\paragraph{What is being expanded.} Let $\mathbf m$ be uniform through the thickness $t$ of a disc of radius $R=D/2$ and volume $V=\pi R^2t$. Let $\theta$ be its elevation above the film plane and $\varphi$ its azimuth. With exchange stiffness $A>0$, local effective perpendicular anisotropy $K>0$ and no edge anisotropy,
\begin{equation}
E=t\int\left[A\left(|\nabla\theta|^2+\cos^2\theta\,|\nabla\varphi|^2\right)+K\cos^2\theta\right]dS .
\end{equation}
About the uniform in-plane state $\theta=\varphi=0$, of energy $KV$, the second-order part is
\begin{equation}
E_2=t\int\left[A|\nabla\theta|^2-K\theta^2+A|\nabla\varphi|^2\right]dS .
\end{equation}
The $\varphi$ term is never negative, and it vanishes for a uniform in-plane rotation. Unstable modes therefore lie in $\theta$.

\paragraph{Why three basis functions.} One function describes coherent tilt. A tilt gradient needs two more, because it has two in-plane components. Take
\begin{equation}
\theta=a+\frac{2}{R}(bx+cy).
\end{equation}
The disc averages of $x$, $y$ and $xy$ vanish, and those of $x^2$ and $y^2$ are $R^2/4$. Hence, at $\varphi=0$,
\begin{equation}
\frac{E_2}{V}=-Ka^2+\left(\frac{4A}{R^2}-K\right)(b^2+c^2).
\end{equation}
With $\ell=\sqrt{A/K}$, the model has one unstable mode for $D<4\ell$ and three for $D>4\ell$. The new modes arrive as a pair.

\paragraph{What the full disc changes.} Stationarity of $E_2$ over all $\theta$ of fixed mean square gives $-\nabla^2\theta=k^2\theta$ with $\partial_r\theta=0$ at the rim. The modes are $J_n(kr)\cos n\chi$ and $J_n(kr)\sin n\chi$, where $\chi$ is the polar angle of position and $J_n'(kR)=0$. Each has eigenvalue $Ak^2-K$ per unit volume and mean-square amplitude. Let $q$ be the first positive zero of $J_1'$. The pair $n=1$ turns unstable at
\begin{equation}
D_c=2q\,\ell ,
\end{equation}
with $q=$ 1.8412 and $2q=$ 3.682.

\paragraph{Why no other mode comes first.} The trial function $x$ belongs to $n=1$, so the Ritz principle gives $q\le2$. For $n\ge2$, Bessel's equation reads $(zJ_n')'=(n^2/z-z)J_n$. It keeps $J_n'$ positive on $0<z\le n$, so its first zero exceeds $2$. For $n=0$, $J_0'=-J_1$, and $J_1$ first vanishes beyond its maximum at $q$. At $D_c$ the count thus passes from one to three.

\paragraph{Why the model's threshold is higher.} The function $x$ has a nonzero normal slope at the rim. Ritz trial functions may have one, but the minimising mode does not. The ratio of thresholds is $2/q=$ 1.086; the scaling with $\ell$ and the pairing agree.

\paragraph{Numbers.} For a model free layer of a stochastic junction, assume $A=$ 10⁻¹¹ J/m and $K=$ 5000 J/m$^3$. Then $\ell=$ 44.7 nm. The pair softens at 179 nm in the model and at 165 nm in the full disc. Its eigenvalues, divided by $K$, are:

\begin{center}
\begin{tabular}{ccc}
$D$ (nm) & three functions & full disc\\
\hline
60 & 7.89 & 6.53\\
170 & 0.107 & −0.0616\\
200 & −0.200 & −0.322
\end{tabular}
\end{center}

Over what range of diameters does the three-function model miscount the unstable modes? The plot shows the eigenvalue of the $n=1$ pair, divided by $K$, against $D$ for both descriptions, with $A=$ 10⁻¹¹ J/m and $K=$ 5000 J/m$^3$ held fixed. The full-disc curve crosses zero at 165 nm and the model's at 179 nm; between these diameters the model still has one unstable mode where the disc has three.

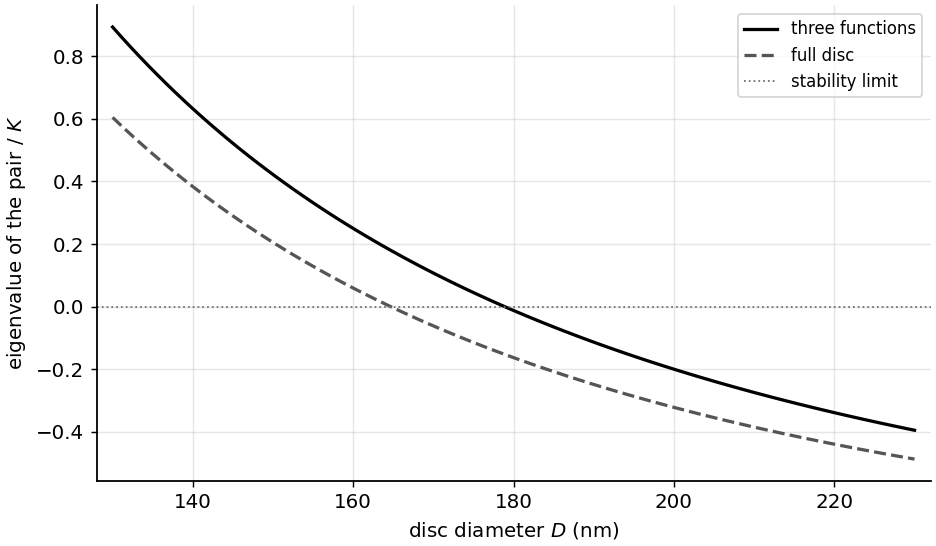

\paragraph{What this means for retention.} Let $g$ be an unstable $n=1$ mode with unit mean square. For small $\epsilon$, the path
\begin{equation}
\theta=-\epsilon\cos s+\epsilon g\sin s,\qquad 0\le s\le\pi,
\end{equation}
stays below $KV$. Coherent rotation joins its ends to the two perpendicular states, also below $KV$. Above $D_c$ the reversal barrier is therefore lower than $KV$.